# Heat kernel on SO(3) and isotropic rotational diffusion

## 1. Conventions and geometry of the group

Rotations are active and right-handed. Angles are in radians unless marked in degrees, $\hbar=1$, and repeated Cartesian indices are summed. The rotation by the angle $\omega$ about the unit vector $\mathbf n$ is

$$R(\mathbf n,\omega)=e^{\omega\,\mathbf n\cdot\mathbf A},\qquad (\mathbf n\cdot\mathbf A)\,\mathbf r=\mathbf n\times\mathbf r .$$

Since $R(\mathbf n,\omega+2\pi)=R(\mathbf n,\omega)$ and $R(\mathbf n,-\omega)=R(-\mathbf n,\omega)$, the range $0\le\omega\le\pi$ covers SO(3). The eigenvalues of $R$ are $1$ and $e^{\pm i\omega}$, so $\operatorname{tr}R=1+2\cos\omega$.

**Covering group.** With the Pauli matrices $\sigma_a$, the rotation is represented in SU(2) by the pair $\pm U$, where

$$U=e^{-i\omega\,\mathbf n\cdot\boldsymbol\sigma/2}=q_0-i\,\mathbf q\cdot\boldsymbol\sigma,\qquad q_0=\cos\frac\omega2,\qquad \mathbf q=\mathbf n\sin\frac\omega2 . \tag{1}$$

The condition $\det U=q_0^2+\mathbf q^2=1$ identifies SU(2) with the unit sphere in four dimensions. SO(3) is this sphere with antipodal points identified.

**Invariant measure.** Multiplication of $U$ by a fixed element of SU(2), on either side, is a linear map of $(q_0,\mathbf q)$ that preserves $\det U$. It is therefore orthogonal and preserves area on the sphere. The polar angle measured from the identity is $\omega/2$, so the area element is $\sin^2(\omega/2)\,d(\omega/2)\,d\Omega_{\mathbf n}$, with $d\Omega_{\mathbf n}$ the solid angle of the axis. The hemisphere $q_0\ge0$ has area $\pi^2$. The normalised Haar measure, invariant under left and right multiplication, is then

$$dR=\frac{1}{2\pi^2}\sin^2\frac\omega2\;d\omega\,d\Omega_{\mathbf n},\qquad \int dR=1 . \tag{2}$$

Probability densities on the group refer to this measure. Uniformly random orientation has density 1.

**Class functions.** A class function satisfies $f(SRS^{-1})=f(R)$ for all rotations $S$. Because

$$S\,R(\mathbf n,\omega)\,S^{-1}=R(S\mathbf n,\omega), \tag{3}$$

it is independent of the axis and is written $f(\omega)$. Integration of (2) over the axis gives

$$\int f\,dR=\int_0^\pi f(\omega)\,d\mu,\qquad d\mu=\frac2\pi\sin^2\frac\omega2\;d\omega=\frac{1-\cos\omega}{\pi}\,d\omega . \tag{4}$$

Followed along a fixed axis to all real $\omega$, a class function is even and $2\pi$-periodic. Hence $f(2\pi-\omega)=f(\omega)$, and a smooth class function obeys $f'(\pi)=0$.

## 2. Premises and the diffusion equation

The orientation $R(t)$ of a rigid body performs a random walk with three properties.

- **P1, independent steps.** In each interval $\delta t$ the orientation changes as $R\to e^{\boldsymbol\xi\cdot\mathbf A}R$. The vectors $\boldsymbol\xi$ are identically distributed, and independent of one another and of the initial orientation.
- **P2, isotropy.** The distribution of $\boldsymbol\xi$ is invariant under rotations. Thus $\langle\xi_a\rangle=0$ and $\langle\xi_a\xi_b\rangle=2D\,\delta t\,\delta_{ab}$, which defines the constant $D>0$, of dimension 1/time.
- **P3, small steps.** The limit $\delta t\to0$ is taken at fixed $D$, with $\langle|\boldsymbol\xi|^3\rangle/\delta t\to0$.

Define the derivatives along the three infinitesimal rotations, and the invariant Laplacian, by

$$X_af(R)=\frac{d}{d\varepsilon}f\!\left(e^{\varepsilon A_a}R\right)\Big|_{\varepsilon=0},\qquad \Delta=X_aX_a . \tag{5}$$

For smooth $f$, Taylor's theorem along the curve $\varepsilon\mapsto e^{\varepsilon\,\boldsymbol\xi\cdot\mathbf A}R$ gives

$$f\!\left(e^{\boldsymbol\xi\cdot\mathbf A}R\right)=f+\xi_aX_af+\tfrac12\,\xi_a\xi_b\,X_aX_bf+O(|\boldsymbol\xi|^3).$$

The remainder is uniform in $R$ because the group is compact. By P1 the averages over $\boldsymbol\xi$ and $R$ factorise. By P2 the linear term averages to zero and the quadratic term to $D\,\delta t\,\langle\Delta f\rangle$. Divide by $\delta t$; by P3 the remainder drops out, leaving

$$\frac{d}{dt}\langle f\rangle=D\,\langle\Delta f\rangle . \tag{6}$$

Invariance of the measure makes $\int (fg)(e^{\varepsilon A_a}R)\,dR$ independent of $\varepsilon$. Differentiation at $\varepsilon=0$ gives $\int f\,X_ag\,dR=-\int g\,X_af\,dR$, and so

$$\int f\,\Delta g\,dR=-\int (X_af)(X_ag)\,dR=\int g\,\Delta f\,dR . \tag{7}$$

The Laplacian is therefore symmetric and has no positive eigenvalue. For a smooth density $p(R,t)$, insert $\langle f\rangle=\int fp\,dR$ in (6) and move $\Delta$ onto $p$ by (7). Since $f$ is arbitrary,

$$\frac{\partial p}{\partial t}=D\,\Delta p . \tag{8}$$

## 3. The Laplacian on class functions

By (1) and (5), $X_a$ acts on the coordinates $(q_0,\mathbf q)$ through $X_aU=-\tfrac i2\sigma_aU$. With $\sigma_a\sigma_b=\delta_{ab}+i\epsilon_{abc}\sigma_c$,

$$-\frac i2\sigma_aU=-\frac{q_a}{2}-\frac i2\left(q_0\delta_{ac}+\epsilon_{abc}q_b\right)\sigma_c .$$

Comparison with $U=q_0-iq_c\sigma_c$ yields

$$X_aq_0=-\tfrac12q_a,\qquad X_aq_c=\tfrac12\left(q_0\delta_{ac}+\epsilon_{abc}q_b\right),\qquad X_aq_a=\tfrac32q_0 .$$

Write a class function as $f(\omega)=F(q_0)$. The chain rule gives $X_aF=-\tfrac12q_aF'$. A second application, with $\mathbf q^2=1-q_0^2$, gives

$$\Delta F=\tfrac14\left(1-q_0^2\right)F''-\tfrac34\,q_0F' . \tag{9}$$

Now change the variable to $\omega$. From $q_0=\cos(\omega/2)$,

$$f'=-\tfrac12\sin\frac\omega2\,F',\qquad f''=\tfrac14\sin^2\frac\omega2\,F''-\tfrac14\cos\frac\omega2\,F' .$$

The combination $f''+\cot(\omega/2)\,f'$ reproduces the right side of (9). Hence

$$\boxed{\;\Delta f=f''+\cot\frac\omega2\,f'=\frac{1}{\sin^2(\omega/2)}\,\frac{d}{d\omega}\!\left(\sin^2\frac\omega2\,\frac{df}{d\omega}\right)\;} \tag{10}$$

## 4. Eigenvalues and characters

The substitution $v=f\sin(\omega/2)$ removes the first derivative. Indeed

$$v''=\sin\frac\omega2\left(f''+\cot\frac\omega2\,f'-\frac f4\right),\qquad\text{so}\qquad \Delta f=\frac{v''+v/4}{\sin(\omega/2)} . \tag{11}$$

Let $\Delta f=-\lambda f$, with $\lambda\ge0$ by (7). Then

$$v''=-k^2v,\qquad k=\sqrt{\lambda+\tfrac14}>0 .$$

Two boundary conditions fix $k$.

1. At the identity $f$ is finite, so $v(0)=0$ and $v\propto\sin k\omega$.
2. At $\omega=\pi$ both $f'$ and the derivative of $\sin(\omega/2)$ vanish, so $v'(\pi)=0$ and $\cos k\pi=0$.

Thus $k=l+\tfrac12$ with $l=0,1,2,\dots$, and $\lambda=(l+\tfrac12)^2-\tfrac14=l(l+1)$:

$$\boxed{\;\Delta\chi_l=-l(l+1)\,\chi_l,\qquad \chi_l(\omega)=\frac{\sin\left[(l+\frac12)\omega\right]}{\sin(\omega/2)}\;} \tag{12}$$

**Identification.** Sum the identity $2\sin(\omega/2)\cos m\omega=\sin[(m+\tfrac12)\omega]-\sin[(m-\tfrac12)\omega]$ over $m=1,\dots,l$. The right side telescopes, and

$$\chi_l(\omega)=1+2\sum_{m=1}^{l}\cos m\omega=\sum_{m=-l}^{l}e^{-im\omega}=\operatorname{tr}\mathcal D^l(R). \tag{13}$$

Here $\mathcal D^l(R)=e^{-i\omega\,\mathbf n\cdot\mathbf J}$ is the irreducible representation of angular momentum $l$, in which $\mathbf n\cdot\mathbf J$ has the eigenvalues $m=-l,\dots,l$. The eigenfunctions are the characters. By (13), $\chi_l$ is a polynomial of degree $l$ in $\cos\omega=(\operatorname{tr}R-1)/2$, so it is smooth on the whole group. Also $|\chi_l|\le\chi_l(0)=2l+1$.

**Orthonormality.** The weight in (4) cancels the two denominators:

$$\int_0^\pi\chi_l\,\chi_{l'}\,d\mu=\frac2\pi\int_0^\pi\sin\left[(l+\tfrac12)\omega\right]\sin\left[(l'+\tfrac12)\omega\right]d\omega=\delta_{ll'} . \tag{14}$$

**Completeness.** The $\chi_l$ span all polynomials in $\cos\omega$. By the Weierstrass theorem these are dense in the continuous functions on $0\le\omega\le\pi$. A probability distribution of $\omega$ is therefore fixed by the averages $\langle\chi_l\rangle$.

## 5. The propagator

Write $R(t)=W(t)R_0$, where $R_0$ is the initial orientation and $W$ is the ordered product of the steps, with $W(0)$ the identity. Introduce the dimensionless time

$$s=Dt .$$

By (3), conjugating $W$ with a fixed rotation $S$ replaces every step vector $\boldsymbol\xi$ by $S\boldsymbol\xi$. By P2 this leaves the distribution unchanged. The density of $W$, called the heat kernel $K$, is thus a class function. Expand it as

$$K(\omega,s)=\sum_{l=0}^\infty a_l\,\chi_l(\omega),\qquad a_l=\int_0^\pi\chi_l\,K\,d\mu=\langle\chi_l(W)\rangle ,$$

where the coefficients follow from (14). Equation (6) with $f=\chi_l$, together with (12), gives

$$\frac{da_l}{dt}=-l(l+1)D\,a_l,\qquad a_l(0)=\chi_l(0)=2l+1 .$$

The solution is

$$\langle\chi_l\rangle=(2l+1)\,e^{-l(l+1)Dt}, \tag{15}$$

and therefore

$$\boxed{\;K(\omega,Dt)=\sum_{l=0}^\infty(2l+1)\,\chi_l(\omega)\,e^{-l(l+1)Dt}\;} \tag{16}$$

For $s>0$ the terms are bounded by $(2l+1)^2e^{-l(l+1)s}$, and each derivative adds a factor that grows as a power of $l$. The series and all its derivatives converge uniformly. Its sum is smooth, solves (8) term by term, and has the averages (15). By completeness it is the density of the walk, and so it is non-negative.

Three consequences follow.

- **Normalisation.** Since $\chi_0=1$, (14) gives $\int K\,d\mu=1$. The probability of a rotation angle in $d\omega$ is $K\,d\mu$.
- **Arbitrary start.** Right invariance of $dR$ gives $p(R,t\,|\,R_0)=K\big(\omega(RR_0^{-1}),Dt\big)$, with $\omega(\cdot)$ the rotation angle of the argument.
- **Long times.** $|K-1|\le\sum_{l\ge1}(2l+1)^2e^{-l(l+1)s}$, which tends to zero as $s\to\infty$. The orientation becomes uniformly random.

## 6. Poisson resummation: the image form

Insert (12) in (16) and use $l(l+1)=(l+\tfrac12)^2-\tfrac14$:

$$K=\frac{e^{s/4}}{\sin(\omega/2)}\sum_{l=0}^\infty(2l+1)\sin\left[(l+\tfrac12)\omega\right]e^{-(l+1/2)^2s}=-\frac{e^{s/4}}{\sin(\omega/2)}\,\frac{\partial\Theta}{\partial\omega}, \tag{17}$$

where

$$\Theta=2\sum_{l=0}^\infty\cos\left[(l+\tfrac12)\omega\right]e^{-(l+1/2)^2s}=\sum_{l=-\infty}^{\infty}g(l+\tfrac12),\qquad g(k)=e^{ik\omega-k^2s} .$$

The second form pairs the terms $l$ and $-l-1$.

For $s>0$ the function $g$ is smooth and decays, with its derivatives, faster than any power. Poisson's summation formula then applies:

$$\sum_{l=-\infty}^\infty g(l+\tfrac12)=\sum_{\nu=-\infty}^\infty\int_{-\infty}^\infty g(k)\,e^{2\pi i\nu(k-1/2)}\,dk .$$

The half-integer shift produces the factor $e^{-i\pi\nu}=(-1)^\nu$. The remaining integral is Gaussian,

$$\int_{-\infty}^\infty e^{ikx-k^2s}\,dk=\sqrt{\frac\pi s}\;e^{-x^2/4s},$$

taken at $x=x_\nu\equiv\omega+2\pi\nu$. Hence

$$\Theta=\sqrt{\frac\pi s}\sum_{\nu=-\infty}^\infty(-1)^\nu e^{-x_\nu^2/4s} .$$

The operation $-\partial/\partial\omega$ multiplies each term by $x_\nu/2s$, and (17) becomes

$$\boxed{\;K(\omega,s)=\frac{\sqrt\pi\;e^{s/4}}{2\,s^{3/2}\sin(\omega/2)}\sum_{\nu=-\infty}^\infty(-1)^\nu\,(\omega+2\pi\nu)\,e^{-(\omega+2\pi\nu)^2/4s}\;} \tag{18}$$

This equals (16) for every $s>0$. The sum in (18) is odd in $\omega$, so the quotient has a finite limit at $\omega=0$.

Since $\sin(x_\nu/2)=(-1)^\nu\sin(\omega/2)$, all terms are values of one function:

$$K=\sum_{\nu=-\infty}^\infty G(x_\nu),\qquad G(x)=\frac{\sqrt\pi\;e^{s/4}}{s^{3/2}}\;\frac{x/2}{\sin(x/2)}\;e^{-x^2/4s} . \tag{19}$$

Each image $x_\nu$ is an angle through which a steady turn about $\mathbf n$ leads from the identity to $R(\mathbf n,\omega)$. The index $\nu$ counts the additional full turns.

## 7. Short times

**Unfolding.** Multiply (19) by the measure (4):

$$K\,d\mu=\sum_\nu\rho(x_\nu)\,d\omega,\qquad \rho(x)=\frac{e^{s/4}}{\sqrt\pi\,s^{3/2}}\;x\sin\frac x2\;e^{-x^2/4s} . \tag{20}$$

As $\omega$ runs from $0$ to $\pi$, $|x_\nu|$ covers $[2\pi\nu,\,2\pi\nu+\pi]$ for $\nu\ge0$ and $[2\pi|\nu|-\pi,\,2\pi|\nu|]$ for $\nu<0$. These intervals tile the half-line. The signed weight $\rho$ is even, and a class function is even and $2\pi$-periodic. For bounded $f$, therefore,

$$\langle f\rangle=\int_0^\infty f(x)\,\rho(x)\,dx . \tag{21}$$

The term $\nu=0$ is the part $0\le x\le\pi$.

**Bound on the images.** Use $|\sin(x/2)|\le1$ and $\int_\pi^\infty x\,e^{-x^2/4s}dx=2s\,e^{-\pi^2/4s}$. Then

$$\int_\pi^\infty|\rho|\,dx\le B(s)\equiv\frac{2}{\sqrt{\pi s}}\exp\!\left(\frac s4-\frac{\pi^2}{4s}\right). \tag{22}$$

Replacing $K$ by the single term $G(\omega)$ changes any probability, and any average of a class function with $|f|\le1$, by at most $B(s)$.

The full density of the rotation angle, $K\,d\mu/d\omega$ from (16), is compared in the figure with the single term $\rho(\omega)$, for $s$ = 0.8 and $s=2$. The two agree at small angles and separate towards $\omega=\pi$, where the image $\nu=-1$ equals the term $\nu=0$ and the single term gives only about half the density. At the shorter time the difference is confined to the largest angles; at the longer time it extends over much of the range.

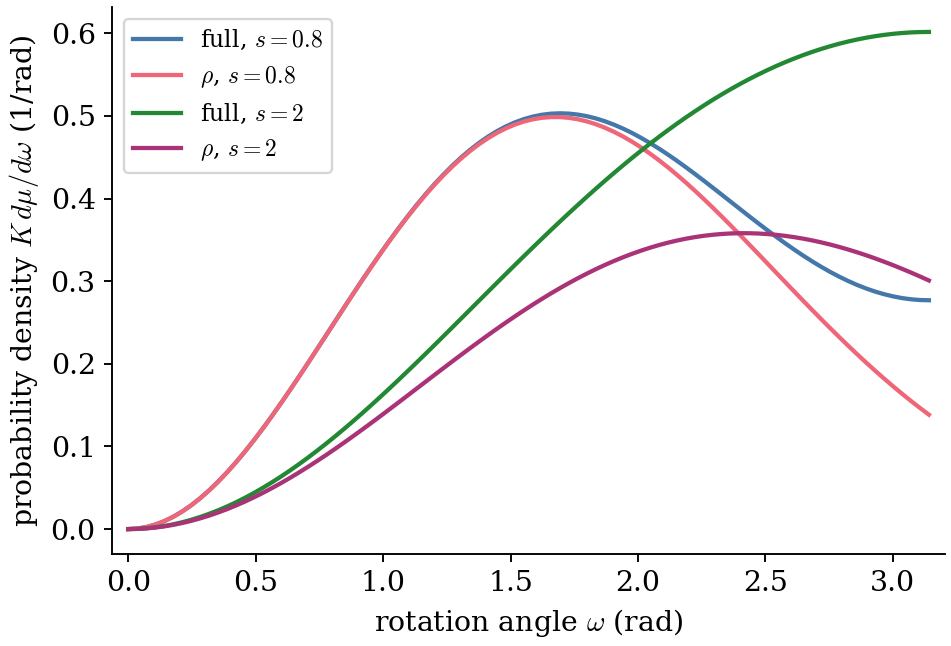

**Gaussian limit.** Put $\omega=y\sqrt s$ and let $s\to0$ at fixed $y$. Then $B\to0$ and

$$\rho\,d\omega\to\frac{1}{2\sqrt\pi}\,y^2e^{-y^2/4}\,dy .$$

The axis is uniformly distributed. In this limit the rotation vector $\omega\mathbf n$ thus has three independent Gaussian components, each of variance $2s=2Dt$.

**Mean square angle.** Differentiate $\int_0^\infty\cos kx\;e^{-x^2/4s}dx=\sqrt{\pi s}\,e^{-k^2s}$ once and three times with respect to $k$:

$$\int_0^\infty x\sin kx\;e^{-x^2/4s}dx=2\sqrt\pi\,s^{3/2}\,k\,e^{-k^2s}, \tag{23}$$

$$\int_0^\infty x^3\sin kx\;e^{-x^2/4s}dx=2\sqrt\pi\,s^{3/2}\left(6ks-4k^3s^2\right)e^{-k^2s} . \tag{24}$$

Equation (23) with $k=l+\tfrac12$, inserted in (21), returns (15) from the image form. Equation (24) with $k=\tfrac12$ gives $\int_0^\infty x^2\rho\,dx=6s-s^2$.

The rotation angle belonging to $x$ equals $x$ up to $\pi$ and lies between $0$ and $x$ beyond. Using $x^2$ in place of $\omega^2$ in (21) therefore makes an error of at most $\int_\pi^\infty x^2|\rho|\,dx$. With $\int_\pi^\infty x^3e^{-x^2/4s}dx=2s(\pi^2+4s)\,e^{-\pi^2/4s}$,

$$\left|\langle\omega^2\rangle-\left(6s-s^2\right)\right|\le\left(\pi^2+4s\right)B(s). \tag{25}$$

## 8. Averages and relaxation times

**Mean cosine.** By (13), $\cos\omega=(\chi_1-1)/2$. Equation (15) gives $\langle\chi_1\rangle=3e^{-2Dt}$, so

$$\boxed{\;\langle\cos\omega\rangle=\frac{3e^{-2Dt}-1}{2}\;} \tag{26}$$

This starts at 1 with slope $-3D$, in agreement with $1-\langle\omega^2\rangle/2$ and (25). It tends to $-\tfrac12$, the value of $\int\cos\omega\,d\mu$. The limit is negative because the weight $1-\cos\omega$ in (4) increases with the angle.

**Representation matrices.** Let $M=\langle\mathcal D^l(W)\rangle$. The distribution of $W$ is invariant under conjugation, so

$$\mathcal D^l(S)\,M\,\mathcal D^l(S)^{-1}=\langle\mathcal D^l(SWS^{-1})\rangle=M$$

for every $S$. The representation is irreducible, and by Schur's lemma $M$ is a multiple of the unit matrix. Its trace is (15) and its dimension is $2l+1$. Hence

$$\langle\mathcal D^l(W)\rangle=e^{-l(l+1)Dt}\,\mathbb 1 . \tag{27}$$

**Tensors.** The components of an irreducible tensor of rank $l$ fixed in the body, taken in the space-fixed frame, transform as $T(t)=\mathcal D^l(W)\,T(0)$. For a given initial value and $l\ge1$, (27) gives

$$\boxed{\;\langle T(t)\rangle=e^{-t/\tau_l}\,T(0),\qquad \tau_l=\frac{1}{l(l+1)D}\;} \tag{28}$$

All $2l+1$ components decay at the same rate. A scalar, $l=0$, is unchanged.

For a unit vector $\mathbf u$ fixed in the body, take the quantisation axis along $\mathbf u(0)$. The element $\mathcal D^l_{00}(W)$ is then the Legendre polynomial $P_l$ of $\mathbf u(0)\cdot\mathbf u(t)$, and

$$\big\langle P_l\big(\mathbf u(0)\cdot\mathbf u(t)\big)\big\rangle=e^{-t/\tau_l} .$$

In particular $\tau_1=1/(2D)$, $\tau_2=1/(6D)$ and $\tau_4=1/(20D)$.

**Composition.** Let $W_1$ and $W_2$ be independent, with kernels of parameters $s_1$ and $s_2$. The distribution of $W_2W_1$ is invariant under conjugation, and its average of $\mathcal D^l$ is the product of two factors (27). By completeness its density is $K(\omega,s_1+s_2)$.

The results (16), (18), (26) and (28) hold for all $t>0$ under P1–P3: independent, isotropic, infinitesimal steps with constant $D$.

## 9. Illustration: a Gaussian texture component in copper

**Model.** Take a wiring layer of rolled copper, with $x$ along the rolling direction and $z$ along the normal. Assume that its whole volume belongs to one texture component, centred on the cube orientation, in which the crystal axes lie along the sample axes. A grain has the crystal axes $\mathbf c^{(a)}$, the images of the sample axes under $R$.

Define a Gaussian component as one whose volume-weighted density of $R$ is $K(\omega,s)$. Here $s$ is a width parameter. Define the spread $\omega_0$ as the angle at which the Gaussian factor in (19) falls to $1/e$:

$$e^{-\omega^2/4s}=e^{-\omega^2/\omega_0^2},\qquad s=\frac{\omega_0^2}{4} .$$

A spread of 10° is $\omega_0$ = 0.1745 rad, so $s$ = 0.007615.

The rotations $R$ and $Rg$, with $g$ one of the 24 proper rotations of the cube, describe the same lattice orientation. A property that is unchanged by $R\to Rg$ has the same average over $K$ as over the density symmetrised in $g$, by invariance of $dR$. We therefore use $K$ itself; the angles and densities below refer to this unsymmetrised kernel.

**Density.** The table compares two partial sums of (16) with the single image term of (19), in multiples of the uniform density.

| $\omega/\omega_0$ | series, $l\le20$ | series, $l\le60$ | $G(\omega)$ |
|---|---|---|---|
| 0 | 2454.96 | 2672.14 | 2672.14 |
| 1 | 1024.24 | 984.28 | 984.28 |
| 2 | 30.97 | 49.19 | 49.19 |
| 3 | 5.20 | 0.33 | 0.33 |

The bound (22) is $B$ = 2.5 × 10⁻¹⁴⁰, so the other images are negligible in volume fractions and in (25). Integration of $\rho$ places 42.8 % of the volume at $\omega<\omega_0$ and 95.4 % at $\omega<2\omega_0$. By (25) the root-mean-square angle is $\sqrt{6s-s^2}$, or 12.2°. By (26), $\langle\cos\omega\rangle$ = 0.9773.

**Elastic tensor of a grain.** The compiled room-temperature constants of copper, as listed by Blaschke, are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. The stiffness of a linearly elastic cubic grain is

$$C_{ijkm}=C_{12}\,\delta_{ij}\delta_{km}+C_{44}\left(\delta_{ik}\delta_{jm}+\delta_{im}\delta_{jk}\right)+H\sum_{a=1}^3c^{(a)}_ic^{(a)}_jc^{(a)}_kc^{(a)}_m ,$$

with $H=C_{11}-C_{12}-2C_{44}$ = −104.3 GPa. In the crystal frame this gives $C_{1111}=C_{11}$, $C_{1122}=C_{12}$ and $C_{2323}=C_{44}$. Separate from the last sum its isotropic part by defining

$$N_{ijkm}=\sum_{a=1}^3c^{(a)}_ic^{(a)}_jc^{(a)}_kc^{(a)}_m-\tfrac15\left(\delta_{ij}\delta_{km}+\delta_{ik}\delta_{jm}+\delta_{im}\delta_{jk}\right).$$

The tensor $N$ is fully symmetric. It is traceless, since $N_{iikm}=\delta_{km}-\tfrac15(3+1+1)\,\delta_{km}=0$. It is therefore irreducible with $l=4$, and the stiffness is an isotropic tensor plus $HN$.

By (28), averaging over the component leaves the isotropic part unchanged and multiplies the cube-orientation value of $N$ by

$$\eta=e^{-20s}=e^{-5\omega_0^2},$$

which here is 0.8587. In the cube orientation $N_{1111}=\tfrac25$ and $N_{1122}=N_{2323}=-\tfrac15$.

**Uniform strain (Voigt average).** If all grains carry the same strain, the stiffness of the layer is the mean stiffness. It has cubic symmetry, with

$$\bar C_{11}=C_{11}-\tfrac25H(1-\eta),\qquad \bar C_{12}=C_{12}+\tfrac15H(1-\eta),\qquad \bar C_{44}=C_{44}+\tfrac15H(1-\eta).$$

Under uniaxial stress along $x$, the two transverse stresses vanish when each transverse strain is $-\bar C_{12}/(\bar C_{11}+\bar C_{12})$ times the axial strain. Young's modulus along the rolling direction is then

$$E_V=\frac{(\bar C_{11}-\bar C_{12})(\bar C_{11}+2\bar C_{12})}{\bar C_{11}+\bar C_{12}} .$$

Its value at $\eta=1$ is the single-crystal modulus $E_0$ along a cube axis.

**Uniform stress (Reuss average).** If all grains carry the same stress, the compliance is averaged. It is a cubic tensor too, and so it is an isotropic tensor plus $H_SN$. The coefficient $H$ is the difference of two eigenvalues of the stiffness: $C_{11}-C_{12}$ for traceless diagonal strains and $2C_{44}$ for off-diagonal strains. The compliance has the reciprocal eigenvalues, and its component with all four indices along $x$ is the reciprocal of Young's modulus in that direction. Hence

$$H_S=\frac{1}{C_{11}-C_{12}}-\frac{1}{2C_{44}},\qquad \frac1{E_R}=\frac1{E_0}-\tfrac25H_S(1-\eta).$$

**Results for the model layer**, in GPa:

| quantity | sharp texture, $\eta=1$ | spread of 10° | random, $\eta=0$ |
|---|---|---|---|
| $\bar C_{11}$ | 168.3 | 174.2 | 210.0 |
| $\bar C_{12}$ | 121.2 | 118.3 | 100.3 |
| $\bar C_{44}$ | 75.7 | 72.8 | 54.8 |
| $E_V$ | 66.8 | 78.6 | 145.1 |
| $E_R$ | 66.8 | 70.7 | 109.7 |

The spread removes 14.1 % of the anisotropic part of the mean stiffness and of the mean compliance. For a statistically homogeneous aggregate of perfectly bonded, linearly elastic grains, the Voigt–Reuss bounding theorem places the effective modulus between $E_R$ and $E_V$. Young's modulus of the model layer along the rolling direction thus lies between 70.7 GPa and 78.6 GPa, which is 5.8 % to 17.6 % above that of the sharp cube texture.